# Johnson-noise limit of a resistive dot product: comments in the margin

**The statement.** An ohmic column of total conductance $G_t$ is read at a common voltage $V$ into a noiseless virtual ground for a time $t$. Its full-scale signal-to-noise power ratio is

$$\mathrm{SNR}=\frac{G_tV^2t}{2kT}=\frac{E}{2kT},$$

where $E$ is the energy dissipated in the column during the read.

**Conventions and premises.** The column joins $N$ cells with conductances $G_i>0$, so $G_t=\sum_i G_i$. Cell $i$ lies between its row driver, an ideal source of voltage $V_i$, and the column wire, which has no resistance. All cells are at the absolute temperature $T$, and $k$ is Boltzmann's constant. Each cell is ohmic and has under bias the same classical, white, Gaussian noise as in equilibrium. The noises of different cells are independent. Spectral densities are one-sided: a variance is the integral of the density over frequencies $f$ from $0$ to $\infty$. Angle brackets denote an ensemble average. The signal-to-noise power ratio is the squared mean of the output divided by its variance.

## 1. At "Johnson noise": where the factor 4 comes from

**Problem.** A conductance $G$ is in equilibrium at $T$ with a capacitor $C$ connected across it. Represent its noise by a white current source $\xi(s)$ in parallel with $G$, of one-sided density $S$. Find $S$ and the correlation function of $\xi$.

**Solution.** The capacitor voltage $v$ obeys $C\,dv/ds=-Gv+\xi$. At the angular frequency $\omega=2\pi f$ the squared response of $v$ to the current is $1/(G^2+\omega^2C^2)$. Hence

$$\langle v^2\rangle=\frac{S}{2\pi}\int_0^\infty\frac{d\omega}{G^2+\omega^2C^2}=\frac{S}{2\pi}\cdot\frac{\pi}{2GC}=\frac{S}{4GC}.$$

The stored energy $Cv^2/2$ is quadratic in one variable, so classical equipartition gives it the mean $kT/2$, and $\langle v^2\rangle=kT/C$. Equating the two results yields

$$S=4kTG.$$

The capacitance has cancelled, so the source belongs to the conductance.

For the correlation function the density has to be spread over positive and negative frequencies, which halves it to $2kTG$. The inverse Fourier transform of this constant is

$$\langle\xi(s)\,\xi(s')\rangle=2kTG\,\delta(s-s').$$

The 4 and the 2 describe the same noise in two conventions. A calculation that takes the 4 must integrate over positive frequencies; one that works in time must take the 2.

## 2. At "total conductance": which cells make noise

**Problem.** The rows carry arbitrary constant voltages $V_i$, some of them zero. Find the mean and the correlation function of the current that enters the virtual ground.

**Solution.** Both ends of every cell are held at fixed potentials, $V_i$ and $0$. The noise source of one cell therefore cannot change the voltage across any cell, and its whole current enters the virtual ground:

$$i(s)=\sum_i G_iV_i+\sum_i\xi_i(s).$$

The first sum is the mean, which is the dot product. For the fluctuation $\xi=\sum_i\xi_i$, independence removes the terms with $i\neq j$:

$$\langle\xi(s)\,\xi(s')\rangle=\sum_{i,j}\langle\xi_i(s)\,\xi_j(s')\rangle=2kT\sum_iG_i\,\delta(s-s')=2kTG_t\,\delta(s-s').$$

The voltages $V_i$ do not appear. A cell whose row is driven to zero volts adds nothing to the signal, yet it adds as much noise as an equal cell whose row is driven to $V$. The noise depends on the stored conductances and not on the input vector.

## 3. At "for time $t$": the bandwidth is $1/(2t)$

**Problem.** The current is integrated from $0$ to $t$ to give a charge $Q$. Find the variance of $Q$ in the time domain, confirm it in the frequency domain, and read off the equivalent noise bandwidth.

**Solution.** In the time domain the delta function removes one of two integrals:

$$\sigma_Q^2=\int_0^t\!\!\int_0^t2kTG_t\,\delta(s-s')\,ds\,ds'=2kTG_t\,t.$$

In the frequency domain, integration over a window of length $t$ has the squared response $\left[\sin(\pi ft)/(\pi f)\right]^2$. With $x=\pi ft$,

$$\sigma_Q^2=4kTG_t\int_0^\infty\left[\frac{\sin(\pi ft)}{\pi f}\right]^2df=4kTG_t\,\frac{t}{\pi}\int_0^\infty\frac{\sin^2x}{x^2}\,dx.$$

To evaluate the last integral, integrate by parts. The boundary term $-\sin^2x/x$ vanishes at both ends, and what remains is

$$\int_0^\infty\frac{\sin^2x}{x^2}\,dx=\int_0^\infty\frac{\sin2x}{x}\,dx=\frac{\pi}{2}.$$

The variance is again $2kTG_t\,t$.

The time-averaged current $Q/t$ has the variance $2kTG_t/t=4kTG_t\cdot\frac{1}{2t}$. The equivalent one-sided noise bandwidth is therefore $1/(2t)$. Inserting $1/t$ in its place would double the noise power and turn the $2kT$ of the statement into $4kT$.

## 4. At "$=E/(2kT)$": what the energy form presupposes

**Problem.** (a) All rows are at $V$. Derive both forms of the statement. (b) Replace the virtual ground by an ideal noiseless voltmeter that draws no current, and let the column have no capacitance. The voltmeter averages the column voltage for a time $t$. Which of the two forms survives?

**Solution.** (a) The mean charge is $\langle Q\rangle=G_tVt$. With the variance $2kTG_t\,t$,

$$\mathrm{SNR}=\frac{(G_tVt)^2}{2kTG_t\,t}=\frac{G_tV^2t}{2kT}.$$

The drivers deliver the mean power $V\cdot G_tV$. The virtual ground receives the current at zero potential and so absorbs no power. All the energy supplied is dissipated in the cells:

$$E=G_tV^2t,\qquad \mathrm{SNR}=\frac{E}{2kT}.$$

This $E$ is the energy of the column alone; the supply of the amplifier that maintains the virtual ground is not part of it.

(b) The currents into the open column must sum to zero, $\sum_i\left[G_i(V-v)+\xi_i\right]=0$, so

$$v=V+\frac{\xi}{G_t}.$$

The average of $v$ over the time $t$ has the mean $V$ and the variance $2kTG_t\,t/(G_tt)^2=2kT/(G_tt)$. The ratio is

$$\frac{V^2G_tt}{2kT},$$

as before. The mean current through each cell is now zero, however, and the drivers deliver no mean power. The first form survives and the second does not. The equality with $E/(2kT)$ expresses how a virtual-ground read spends energy; it is not a thermodynamic minimum for obtaining the dot product.

## 5. At "limit": no other weighting does better

**Problem.** The virtual ground is back, and the rows are at $V$ from $0$ to $t$. A linear readout forms $X=\int_0^tw(s)\,i(s)\,ds$ with a real weight $w$. Show that its signal-to-noise ratio cannot exceed the statement's value. Evaluate the loss for a leaky integrator with $w(s)=e^{-(t-s)/\tau}$.

**Solution.** The mean is $G_tV\int_0^t w\,ds$ and the variance is $2kTG_t\int_0^t w^2\,ds$. Thus

$$\mathrm{SNR}_w=\eta\,\frac{G_tV^2t}{2kT},\qquad \eta=\frac{\left(\int_0^tw\,ds\right)^2}{t\int_0^tw^2\,ds}.$$

Let $\bar w=\frac1t\int_0^tw\,ds$. Expanding the square gives

$$\int_0^tw^2\,ds=t\,\bar w^2+\int_0^t(w-\bar w)^2\,ds\;\ge\;t\,\bar w^2,$$

so $\eta\le1$, with equality when $w$ is constant. Plain integration attains the limit.

For the leaky integrator,

$$\int_0^tw\,ds=\tau\left(1-e^{-t/\tau}\right),\qquad \int_0^tw^2\,ds=\frac{\tau}{2}\left(1-e^{-2t/\tau}\right),$$

and therefore

$$\eta=\frac{2\tau}{t}\,\frac{1-e^{-t/\tau}}{1+e^{-t/\tau}}=\frac{2\tau}{t}\tanh\frac{t}{2\tau}.$$

For a read of 100 ns and an assumed leak time $\tau$ of 100 ns, $\eta$ is 0.924. Since the hyperbolic tangent stays below 1, the leaky readout obeys

$$\mathrm{SNR}_w=\frac{G_tV^2\tau}{kT}\tanh\frac{t}{2\tau}<\frac{G_tV^2\tau}{kT}$$

for every $t$. The dissipated energy grows in proportion to $t$, while the ratio saturates.

The saturation of the leaky readout is plotted against the read time in units of $\tau$, together with the ratio for constant weight, at fixed $G_t$, $V$, $T$ and $\tau$. The two curves start out together. For reads much longer than $\tau$ the leaky integrator levels off at its bound, while plain integration keeps gaining in proportion to $t$.

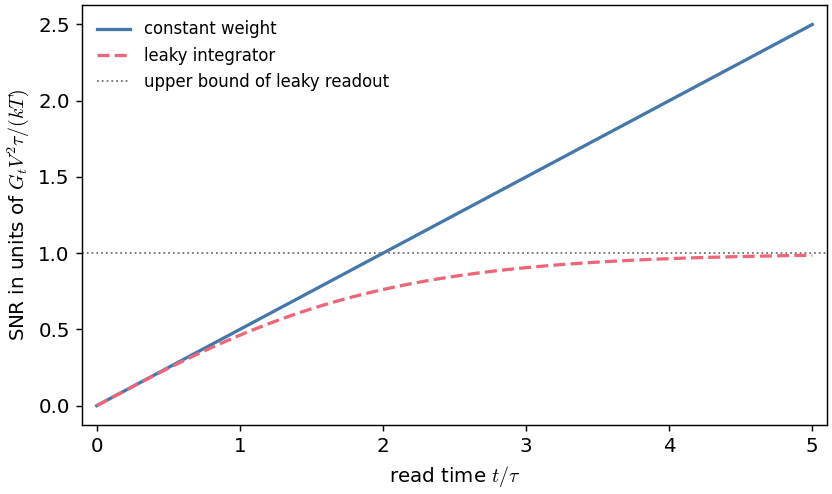

## 6. At "common voltage": unequal inputs waste energy

**Problem.** The rows carry arbitrary voltages $V_i$, and the current is integrated with constant weight. Compare the signal-to-noise ratio with $E/(2kT)$. Then take $N$ equal cells with $m$ rows at $V$ and the others at zero, where $m\ge1$.

**Solution.** From comments 2 and 3,

$$\mathrm{SNR}=\frac{\left(\sum_iG_iV_i\right)^2t}{2kTG_t},\qquad E=t\sum_iG_iV_i^2.$$

Let $\bar V=\sum_iG_iV_i/G_t$ be the conductance-weighted mean voltage. Then

$$\sum_iG_iV_i^2-G_t\bar V^2=\sum_iG_i(V_i-\bar V)^2,$$

which gives

$$\mathrm{SNR}=\frac{E}{2kT}-\frac{t}{2kT}\sum_iG_i(V_i-\bar V)^2\;\le\;\frac{E}{2kT}.$$

Equality requires $V_i=\bar V$ in every row. The words "common voltage" are thus a condition for the energy form.

For $N$ equal cells of conductance $G$ with $m$ rows at $V$,

$$\mathrm{SNR}_m=\frac{m^2GV^2t}{2kTN},\qquad E_m=mGV^2t,\qquad \frac{\mathrm{SNR}_m}{E_m/(2kT)}=\frac mN.$$

The missing factor $m/N$ is the noise of the $N-m$ cells held at zero volts. Suppose instead that an ideal open switch disconnects each unused row, and that such a row has no capacitance and no other cell. No current can then flow through the unused cells. The noise conductance drops from $NG$ to $mG$, and the ratio becomes $mGV^2t/(2kT)=E_m/(2kT)$.

## 7. At "full-scale": the smallest step is another matter

**Problem.** $N$ equal cells of conductance $G$ have rows at either $0$ or $V$, all of them connected. The number $m$ of rows at $V$ is to be recovered from $Q$ by choosing the nearest level. Find the ratio $r$ of the level spacing to the rms noise, the error probability, and the full-scale energy needed for a prescribed $r$.

**Solution.** Neighbouring levels differ by the charge of one cell, $q=GVt$. The noise is the same at every level, $\sigma_Q^2=2kTNGt$. Therefore

$$r^2=\frac{q^2}{\sigma_Q^2}=\frac{GV^2t}{2kTN}=\frac{\mathrm{SNR}}{N^2},$$

where $\mathrm{SNR}$ is the full-scale ratio of the statement.

The decision thresholds lie half a spacing from each level, at a distance of $r/2$ in units of $\sigma_Q$. For a level with neighbours on both sides, Gaussian noise gives

$$P=2\int_{r/2}^\infty\frac{e^{-y^2/2}}{\sqrt{2\pi}}\,dy=\operatorname{erfc}\!\left(\frac{r}{2\sqrt2}\right).$$

The two end levels have one neighbour each and half this error probability.

Inserting $\mathrm{SNR}=N^2r^2$ into the energy form yields

$$E=2kT\,N^2r^2,\qquad \frac EN=2kT\,N\,r^2.$$

At fixed $r$ the energy per cell grows in proportion to $N$. A cell read alone would need $2kTr^2$; in the column its signal must stand out against the noise of all $N$ cells.

## 8. The statement applied to a phase-change column

**Problem.** A column has 512 Ge₂Sb₂Te₅ cells, each set to 1 µS. It is read at 0.2 V for 100 ns at 330 K. The cells are modelled as ohmic conductances that stay constant during the read, and the premises above apply.

(a) Find the full-scale signal-to-noise ratio and the dissipated energy.
(b) Repeat this with 256 rows at the read voltage and the others held at zero volts.
(c) Find the spacing-to-noise ratio $r$ for single-cell steps, and the read time at which $r$ equals a required value of 10.

**Solution.** (a) The total conductance is $G_t=NG$, which is 512 µS. The successive quantities are:

| Quantity | Formula | Value |
|---|---|---|
| Mean current | $G_tV$ | 102 µA |
| Mean charge | $G_tVt$ | 1.02 × 10⁻¹¹ C |
| Rms noise charge | $\sqrt{2kTG_t\,t}$ | 6.83 × 10⁻¹⁶ C |
| Dissipated energy | $G_tV^2t$ | 2.05 × 10⁻¹² J |
| Noise energy unit | $2kT$ | 9.11 × 10⁻²¹ J |

The rms noise charge corresponds to 4260 elementary charges. The full-scale ratio is

$$\mathrm{SNR}=\frac{E}{2kT},$$

with the value 2.25 × 10⁸, or 83.5 dB. Squaring the mean charge and dividing by the noise variance gives the same number. With the leaky integrator of comment 5 and its assumed leak time, the ratio would fall to 2.08 × 10⁸.

(b) With $m$ rows at the read voltage, the formulas of comment 6 give an energy of 1.02 × 10⁻¹² J and a ratio of 5.62 × 10⁷. Half of the rows are active, so the energy is halved and the signal-to-noise ratio is quartered. The ratio is half of $E_m/(2kT)$, because the inactive cells still contribute their noise.

(c) One cell contributes the charge $q=GVt$, which is 2.00 × 10⁻¹⁴ C. Dividing by the rms noise charge gives $r$ = 29.3. This exceeds the required value, so the read can be shortened. Solving $r^2=GV^2t/(2kTN)$ for the time gives

$$t_r=\frac{2kTN\,r^2}{GV^2},$$

which is 11.7 ns for the required $r$. The full-scale energy is then $2kTN^2r^2$, or 2.39 × 10⁻¹³ J, and a level with two neighbours is misread with the probability 5.73 × 10⁻⁷.

These values follow from the stated conductance, voltage, time and temperature under the Johnson-noise premises. They describe the model column with a noiseless readout.